A model film one layer thick grows on a flat square of side 200 µm. Candidate nuclei appear at random at a constant rate $J$ per unit area, on bare and covered ground alike. Those on bare ground become islands, discs whose radius grows at constant speed $v$ until they meet. Those on covered ground are phantoms: they are counted but have no physical existence. The curves are the calculated mean counts. From them one can find how long an average point of the surface stays bare, and then how fast the islands grow.

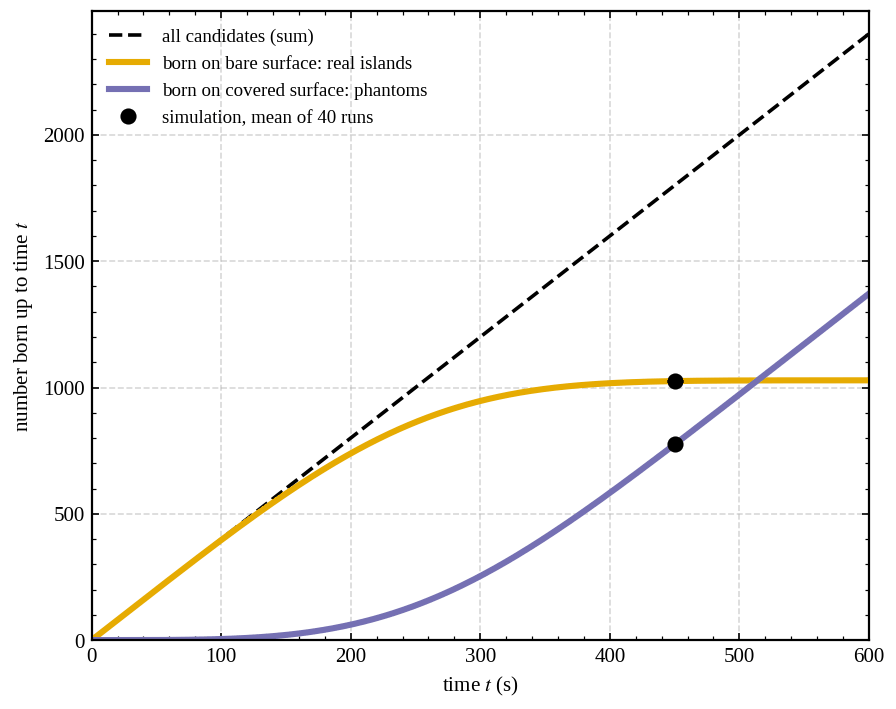

**The dashed line sets the rate.** Candidates ignore the film, so their number is $JAt$, with $A$ the area of the square. The line reaches 2400 at 600 s, which gives $JA = 4\ \mathrm{s^{-1}}$ and $J = 10^{-4}\ \mathrm{µm^{-2}\,s^{-1}}$.

**The slopes measure coverage.** If a fraction $\theta$ of the surface is covered, a new candidate is a phantom with probability $\theta$. The blue curve therefore has slope $JA\,\theta$ and the yellow one $JA(1-\theta)$. Between 240 and 360 s the blue curve climbs by about 320, or 2.7 per second. Divided by 4 per second, this says that about two thirds of the surface is covered near 300 s.

**The flat start of the blue curve is a fourth power.** At early times the number of islands grows as $t$ and the area of each as $t^2$, so coverage grows as $t^3$. Phantoms accumulate in proportion to the time integral of coverage, hence as $t^4$. Yellow leaves the dashed line equally gently, because the gap between them is the number of phantoms.

**The plateau contains a mean lifetime.** Integrating the yellow slope over all times gives the final number of islands,

$$N_\infty = JA\int_0^\infty (1-\theta)\,dt = JA\,T .$$

Since $1-\theta(t)$ is the probability that a randomly chosen point is still bare at time $t$, its integral $T$ is the mean time at which a point is covered.

The crossing of yellow and blue gives $T$ without reading the height of the plateau. There, islands and phantoms each make up half of all candidates. Yellow is already flat, so $JA\,t_\times = 2N_\infty$, and therefore

$$T = \frac{t_\times}{2}.$$

Read the crossing time $t_\times$ from the horizontal axis and halve it. As a check, lay a ruler along the straight final part of the blue curve and extend it down to zero: it meets the time axis at $T$. That part is parallel to the dashed line but delayed by one mean bare lifetime.

**The lifetime gives the growth speed.** A point is bare at time $t$ only if no candidate was born close enough to reach it. Phantoms may be included in this condition without changing the answer: all fronts move at the same speed, so a phantom's disc never gets ahead of the island that covered its birthplace. A candidate born at time $s$ is close enough if it lies within $v(t-s)$, so the expected number of dangerous births is

$$\int_0^t J\pi v^2(t-s)^2\,ds = \frac{\pi}{3}Jv^2t^3 .$$

The births are independent, so the probability of having none is $1-\theta = \exp(-\pi Jv^2t^3/3)$. Integrating this over time and solving for $v$ gives

$$v = \sqrt{\frac{3}{\pi J}}\left(\frac{\Gamma(4/3)}{T}\right)^{3/2}, \qquad \Gamma(4/3)\approx 0.893 .$$

With $J$ from the dashed line and your value of $T$, the speed should come out close to $0.02\ \mathrm{µm\,s^{-1}}$. An error of 2% in the crossing time changes it by only about 3%.

The black points test the counts independently: they come from simulated growth in which births on covered ground were identified one by one.

**What carries over to a real film.** Phantoms can't be counted in a microscope, but they aren't needed. Take images often enough to catch each island before it merges, and add it to a running total when it first appears. Like the yellow curve, this total counts births, so later merging can't lower it. Its initial slope gives $JA$, and its plateau divided by that slope gives $T$. With births counted in this way, the growth law doesn't matter, only that the nucleation rate per unit bare area is constant. The step from $T$ to $v$ asks for more: independent random births and the same constant radial speed for every island.